# The coherent wave in a crystal with microdefects: Kato's statistical dynamical theory

A wafer without dislocations can still hold microdefects whose strain fields displace the lattice planes by a random vector $\mathbf u(\mathbf r)$. Part of the diffracted wave keeps a definite phase. Its intensity depends on two statistical parameters: the mean phase factor $E$ and the phase correlation length $\tau$. This text derives that intensity twice, once by averaging the wave equations and once by summing zigzag paths through a random network.

## Conventions and result

Let $s_0$ and $s_h$ be the distances along the incident and diffracted directions, used as oblique coordinates in the plane of diffraction. Waves vary as $\exp[2\pi i\,\mathbf K\cdot\mathbf r-i\omega t]$. For one polarisation, no absorption and exact Bragg setting of the reference waves, the Takagi–Taupin equations are

$$\frac{\partial D_0}{\partial s_0}=i\kappa\,\varphi\,D_h,\qquad \frac{\partial D_h}{\partial s_h}=i\kappa\,\varphi^*D_0,\qquad \varphi=e^{2\pi i\,\mathbf h\cdot\mathbf u}. \tag{1}$$

Here $\kappa=\pi KC|\chi_h|$, where $K$ is the inverse wavelength in the crystal, $C$ the polarisation factor and $\chi_h$ the Fourier component of the susceptibility. Without absorption $\chi_{-h}=\chi_h^*$, so the constant phase of $\chi_h$ is absorbed into $D_h$ and $\kappa$ is real and positive.

The phases are statistically homogeneous, with

$$E=\langle\varphi\rangle,\qquad \varphi=E+\eta,\qquad \langle\eta(\mathbf r)\,\eta^*(\mathbf r')\rangle=(1-E^2)\,g(z),\qquad \tau=\int_0^\infty g(z)\,dz. \tag{2}$$

The origin of phase is chosen so that $E$ is real and $0\le E\le1$. The real function $g$ refers to two points a distance $z$ apart along either beam direction. The prefactor follows from $|\varphi|=1$, which gives $\langle|\eta|^2\rangle=1-E^2$ and $g(0)=1$.

The entrance wave is a narrow beam of unit area, $D_0(0,s_h)=\delta(s_h)$, with no diffracted wave entering. The delta function stands for a beam that is wide compared with the range of $g$ and narrow compared with the structure of the wave field inside the crystal. With

$$\mu=(1-E^2)\,\kappa^2\tau, \tag{3}$$

the coherent diffracted intensity for $s_0,s_h>0$ is

$$\boxed{I_h^{\rm coh}=|\langle D_h\rangle|^2=E^2\kappa^2J_0^2\!\left(2\kappa E\sqrt{s_0s_h}\right)e^{-2\mu(s_0+s_h)}} \tag{4}$$

For $E=0$ this diffracted coherent wave vanishes, and the intensities obey transfer equations, which both routes also give.

## Route 1: averaging the wave equations

### Step 1. Isolate the fluctuation term

The average of the first equation in (1) is

$$\frac{\partial\langle D_0\rangle}{\partial s_0}=i\kappa E\langle D_h\rangle+i\kappa\langle\eta D_h\rangle. \tag{5}$$

The last term couples the wave to the phase at the same point. To evaluate it, choose a length $\ell$ such that groups of phases separated by more than $\ell$ in $s_0$ or in $s_h$ are independent, and let $\kappa\ell\ll1$.

### Step 2. Look back over one correlation range

Integration of the second equation in (1) over the last stretch $\ell$ gives

$$D_h(s_0,s_h)=D_h(s_0,s_h-\ell)+i\kappa\int_0^\ell\varphi^*(s_0,s_h-z)\,D_0(s_0,s_h-z)\,dz. \tag{6}$$

Equations (1) carry waves toward larger $s_0$ and $s_h$. The field $D_h(s_0,s_h-\ell)$ therefore depends on phases that lie at least $\ell$ behind the point $(s_0,s_h)$. It is independent of $\eta(s_0,s_h)$ and drops out of $\langle\eta D_h\rangle$.

Inside the integral, $D_0(s_0,s_h-z)$ differs from $D_0(s_0-\ell,s_h-z)$ by terms of order $\kappa\ell$. The earlier field is independent of both $\eta(s_0,s_h)$ and $\eta(s_0,s_h-z)$. Hence, to leading order,

$$\langle\eta\,\varphi^*D_0\rangle=\left[E\langle\eta\rangle+\langle\eta\eta^*\rangle\right]\langle D_0\rangle=(1-E^2)\,g(z)\,\langle D_0\rangle .$$

If $\langle D_0\rangle$ varies little over $\ell$, the integral gives

$$\langle\eta D_h\rangle=i\kappa(1-E^2)\,\tau\,\langle D_0\rangle. \tag{7}$$

### Step 3. Write the mean equations

Insertion of (7) into (5), and the same steps with the two beams exchanged, give

$$\frac{\partial\langle D_0\rangle}{\partial s_0}=i\kappa E\langle D_h\rangle-\mu\langle D_0\rangle,\qquad
\frac{\partial\langle D_h\rangle}{\partial s_h}=i\kappa E\langle D_0\rangle-\mu\langle D_h\rangle. \tag{8}$$

The minus sign comes from two factors $i\kappa$: a wave scattered out of the beam and back again returns with its sign reversed. Where the mean fields vary on the scale $1/\kappa$, the dropped terms are of order $\kappa^3\ell^2$ times the fields. Over a path of order $1/(\kappa^2\ell)$ they add up to order $\kappa\ell$, which is small by premise.

### Step 4. Solve for the narrow beam

Set $\langle D_{0,h}\rangle=e^{-\mu(s_0+s_h)}d_{0,h}$. The damping terms cancel, leaving

$$\frac{\partial d_0}{\partial s_0}=i\kappa E\,d_h,\qquad \frac{\partial d_h}{\partial s_h}=i\kappa E\,d_0,\qquad \frac{\partial^2d_h}{\partial s_0\,\partial s_h}=-\kappa^2E^2d_h. \tag{9}$$

The front of the direct wave is $d_0=\delta(s_h)$. Integration of the second equation across it gives $d_h=i\kappa E$ on the edge $s_h=0^+$. On the edge $s_0=0$ with $s_h>0$ we have $d_0=0$, so $d_h$ keeps this value there.

Both edges have $x=s_0s_h=0$. Try $d_h=i\kappa E\,f(x)$ with $f(0)=1$. The last equation in (9) becomes

$$x f''+f'+\kappa^2E^2f=0,$$

whose regular solution is $f=J_0(2\kappa E\sqrt x)$. Therefore

$$\langle D_h\rangle=i\kappa E\,J_0\!\left(2\kappa E\sqrt{s_0s_h}\right)e^{-\mu(s_0+s_h)}, \tag{10}$$

and its squared modulus is (4).

### Step 5. Intensities for $E=0$

Let $I_0=\langle|D_0|^2\rangle$ and $I_h=\langle|D_h|^2\rangle$ be the total intensities. From (1),

$$\frac{\partial I_0}{\partial s_0}=2\,{\rm Re}\left[i\kappa\langle\varphi D_0^*D_h\rangle\right],\qquad \frac{\partial I_h}{\partial s_h}=2\,{\rm Re}\left[i\kappa\langle\varphi D_0^*D_h\rangle^*\right]. \tag{11}$$

Look back over $\ell$ in both fields. The product of the two earlier fields is independent of $\varphi(s_0,s_h)$, so its contribution is proportional to $E$ and vanishes. The terms of first order in $\kappa$ contain

$$\langle D_0^*(s_0,s_h)D_0(s_0,s_h-z)\rangle=\gamma_0(z)I_0,\qquad \langle D_h^*(s_0-z,s_h)D_h(s_0,s_h)\rangle=\gamma_h(z)I_h .$$

As a further premise, take each wave field to be coherent over the range of $g$, so that $\gamma_0=\gamma_h=1$ there. Let the intensities also vary little over $\ell$. Then

$$\langle\varphi D_0^*D_h\rangle=i\kappa\tau(I_0-I_h),$$

where the second sign comes from conjugating the factor $i\kappa$ in $D_0^*$. Equations (11) become

$$\frac{\partial I_0}{\partial s_0}=-\sigma I_0+\sigma I_h,\qquad \frac{\partial I_h}{\partial s_h}=-\sigma I_h+\sigma I_0,\qquad \sigma=2\kappa^2\tau. \tag{12}$$

These are transfer equations of Hamilton's type: what one beam loses, the other gains.

For $E=0$, (8) gives $\partial|\langle D_0\rangle|^2/\partial s_0=-\sigma|\langle D_0\rangle|^2$ and $\langle D_h\rangle=0$. Subtracting this coherent part from (12) leaves the equations for the incoherent part:

$$\frac{\partial I_0^{\rm inc}}{\partial s_0}=-\sigma I_0^{\rm inc}+\sigma I_h^{\rm inc},\qquad
\frac{\partial I_h^{\rm inc}}{\partial s_h}=-\sigma I_h^{\rm inc}+\sigma I_0^{\rm inc}+\sigma|\langle D_0\rangle|^2. \tag{13}$$

The attenuated direct wave is the source of the incoherent intensity.

## Route 2: zigzag paths through a random network

### Step 1. Reduce one cell to a node

Divide the plane into cells with sides $a$ along $s_0$ and $s_h$. The phase factor $\varphi$ is constant in a cell, independent from cell to cell, and has mean $E$.

If a point is placed at random in its cell, a second point at distance $z<a$ along a beam direction lies in the same cell with probability $1-z/a$. Thus

$$g(z)=1-\frac za\quad(z<a),\qquad \tau=\int_0^a\left(1-\frac za\right)dz=\frac a2. \tag{14}$$

Let uniform amplitudes $A$ and $B$ enter a cell in the incident and diffracted directions. Iteration of (1) to second order gives, on the exit edge of the incident beam,

$$D_0(a,s_h)=A+i\kappa a\,\varphi B-\kappa^2a\,s_hA .$$

Its mean over $0<s_h<a$ is $(1-\kappa^2a^2/2)A+i\kappa a\,\varphi B$. The other beam behaves alike. To this order the cell acts as the unitary node

$$\begin{pmatrix}A'\\B'\end{pmatrix}=\begin{pmatrix}\cos\theta&i\varphi\sin\theta\\ i\varphi^*\sin\theta&\cos\theta\end{pmatrix}\begin{pmatrix}A\\B\end{pmatrix},\qquad\theta=\kappa a. \tag{15}$$

The network model uses (15) at every node and passes one amplitude, the edge mean, to the next cell.

### Step 2. Average the network

Label nodes by $m$ along $s_0$ and $n$ along $s_h$. A path moves toward larger $m$ or $n$ and visits a node at most once. The waves entering a node are therefore independent of its phase, and averaging replaces $\varphi$ and $\varphi^*$ in (15) by $E$, with no further approximation within the model.

The averaged node matrix can be written as

$$\begin{pmatrix}\cos\theta&iE\sin\theta\\ iE\sin\theta&\cos\theta\end{pmatrix}=\rho\begin{pmatrix}\cos\psi&i\sin\psi\\ i\sin\psi&\cos\psi\end{pmatrix}, \tag{16}$$

$$\rho^2=1-(1-E^2)\sin^2\theta,\qquad \tan\psi=E\tan\theta .$$

This is a loss factor $\rho$ times the node of a perfect crystal with a weaker coupling angle $\psi$.

### Step 3. Count the paths

The unit-area beam enters node $(0,0)$ with amplitude $1/a$. Consider the diffracted wave leaving node $(m,n)$. Each contributing path passes $m+n+1$ nodes and turns $2k+1$ times.

- The last turn into the diffracted direction lies in column $m$. The other $k$ such turns occupy distinct columns among $0,\dots,m-1$.
- The $k$ turns back into the incident direction occupy distinct rows among $1,\dots,n$.

There are $\binom mk\binom nk$ such paths. Each turn contributes $i\rho\sin\psi$ and each straight passage $\rho\cos\psi$. Hence

$$\langle D_h\rangle_{mn}=\rho^{\,m+n+1}F_{mn},\qquad F_{mn}=\frac{i\sin\psi}{a}\cos^{m+n}\!\psi\sum_{k}\binom mk\binom nk(-\tan^2\psi)^k. \tag{17}$$

The statistical loss has separated from the interference sum $F_{mn}$.

### Step 4. Take the limit of small cells

Put $s_0=(m+\tfrac12)a$ and $s_h=(n+\tfrac12)a$. For $\kappa a\to0$, $\psi/a\to\kappa E$. At fixed $\kappa s_0$ and $\kappa s_h$, $\binom mk\to m^k/k!$ and $\binom nk\to n^k/k!$, so

$$F_{mn}\to i\kappa E\sum_k\frac{(-\kappa^2E^2s_0s_h)^k}{(k!)^2}=i\kappa E\,J_0\!\left(2\kappa E\sqrt{s_0s_h}\right). \tag{18}$$

Damping becomes appreciable on longer paths, of order $1/(\kappa^2a)$, so the limit must also hold there. Elimination of the incident wave from the perfect network gives

$$F_{m+1,n+1}+F_{mn}=\cos\psi\,\left(F_{m+1,n}+F_{m,n+1}\right). \tag{19}$$

For a component $e^{i(pm+qn)}$ this means

$$\cos\frac{p+q}2=\cos\psi\,\cos\frac{p-q}2 .$$

A real $p-q$ gives a real $p+q$, so the perfect network adds no damping. For $p$ and $q$ of order $\psi$, expansion gives $pq=\psi^2$ with corrections of order $\psi^4$. This is the dispersion relation of the wave equation in (9). The phase error per cell is of order $\psi^3$. Over $1/\psi^2$ cells it adds up to order $\psi$, which vanishes in the limit. Form (18) thus persists along rays inside the fan, where $s_0$ and $s_h$ are comparable.

On the central ray $m=n$, the sum is a Legendre polynomial,

$$F_{mm}=\frac{i\sin\psi}{a}P_m(\cos2\psi),$$

and Hilb's asymptotic formula gives $P_m(\cos2\psi)\to J_0\big((2m+1)\psi\big)$ for small $\psi$, in agreement with (18).

### Step 5. Recover the damping

For small $\theta$, (16) and $\tau=a/2$ give

$$\ln\rho=-\frac{(1-E^2)\kappa^2a^2}{2}=-\mu a$$

to leading order. Since $(m+n+1)a=s_0+s_h$,

$$\rho^{\,m+n+1}\to e^{-\mu(s_0+s_h)}. \tag{20}$$

The product of (18) and (20) is (10), and its squared modulus is (4).

### Step 6. Intensities for $E=0$

From (15), $|A'|^2$ contains $\cos^2\theta\,|A|^2$, $\sin^2\theta\,|B|^2$ and a cross term linear in $\varphi$ or $\varphi^*$. The incoming waves are independent of $\varphi$, so the cross term averages to zero for $E=0$:

$$\langle|A'|^2\rangle-\langle|A|^2\rangle=\sin^2\theta\,\left(\langle|B|^2\rangle-\langle|A|^2\rangle\right). \tag{21}$$

The diffracted beam obeys the same relation with $A$ and $B$ exchanged. Division by $a$ and the limit of small $\kappa a$, for intensities that vary slowly from cell to cell, give (12), because $\sin^2\theta/a\to\kappa^2a=2\kappa^2\tau=\sigma$.

## A worked model wafer

Take a model compound-semiconductor wafer with microdefects and no dislocations. Its assumed parameters are $\kappa=$ 0.1 µm⁻¹, $E=$ 0.9 and $\tau=$ 0.5 µm. Then $\kappa\tau=$ 0.050, which is below one tenth.

Consider the point $s_0=s_h=$ 200 µm:

1. Equation (3) gives $\mu=$ 9.50 × 10⁻⁴ µm⁻¹.
2. The damping factor $e^{-2\mu(s_0+s_h)}$ is 0.468.
3. Equation (4) gives $I_h^{\rm coh}=$ 4.22 × 10⁻⁵ µm⁻² for the unit-area source.

On the central ray, the argument of $J_0$ is $\kappa E(s_0+s_h)$. Far from the source, successive zeros of $J_0$ are spaced by $\pi$, so the fringe spacing and the $1/e$ damping length, both measured in $s_0+s_h$, are

$$\Lambda=\frac{\pi}{\kappa E},\qquad L=\frac1{2\mu}. \tag{22}$$

For the model wafer $\Lambda=$ 34.9 µm, against 31.4 µm for $E=1$ at the same $\kappa$, and $L=$ 526 µm. Lattice disorder therefore stretches the fringes by $1/E$ and damps them.

Step 4 of Route 1 gives the mean diffracted wave (10), plotted here without its factor $i$ along the central ray $s_0=s_h$, for the model wafer with $E=$ 0.9 and for a perfect crystal with $E=1$, both at $\kappa=$ 0.1 µm⁻¹ and $\tau=$ 0.5 µm. The zeros, where the coherent intensity vanishes, lie farther apart in the model wafer. Its oscillations are also weaker, because $E$ lowers the amplitude from the start and the damping reduces it further along the path.

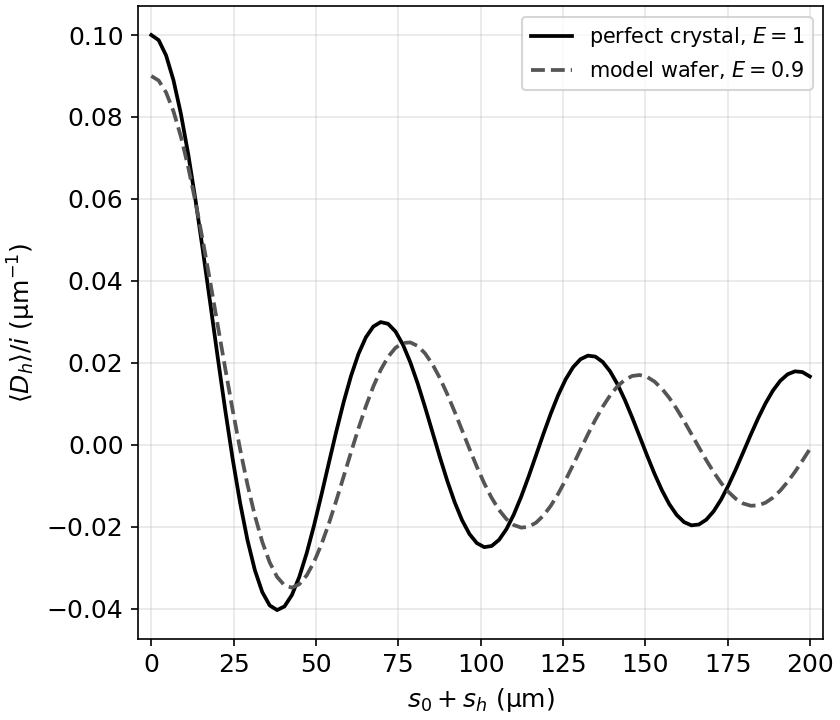

If $\kappa$ is known and $E<1$, the two lengths determine both statistical parameters:

$$E=\frac{\pi}{\kappa\Lambda},\qquad \tau=\frac{1}{2L\kappa^2(1-E^2)}. \tag{23}$$

## What each route assumes

Both routes use the Takagi–Taupin equations without absorption, homogeneous phase statistics with real $E$, the same $\tau$ along both beams, and a narrow entrance beam of unit area. Both take $\kappa\tau\ll1$. Their other premises differ.

| Point | Route 1: averaged equations | Route 2: random network |
|---|---|---|
| Phase statistics | General real $g(z)$; independence beyond $\ell$, with $\kappa\ell\ll1$ | Constant phase in each cell; independent cells; $\tau=a/2$ |
| Wave field | Mean fields vary little over $\ell$ | One amplitude per cell edge, replaced by its mean after each cell |
| Averaging | Leading order in $\kappa\ell$ | No further approximation once the network is set |
| Final limit | Local damping replaces the integral over $g$ | $\kappa a\to0$ with $\kappa^2a(s_0+s_h)$ bounded, inside the fan |
| Transfer equations at $E=0$ | Coherence of each wave field over the range of $g$; slowly varying intensities | Single edge amplitudes; slowly varying intensities |

The coherent result (4) needs the correlation of the lattice phases. The transfer coefficient in (12) also needs the coherence of the wave fields themselves. Route 1 states this as $\gamma_0=\gamma_h=1$, while Route 2 builds it in by giving each cell edge a single amplitude.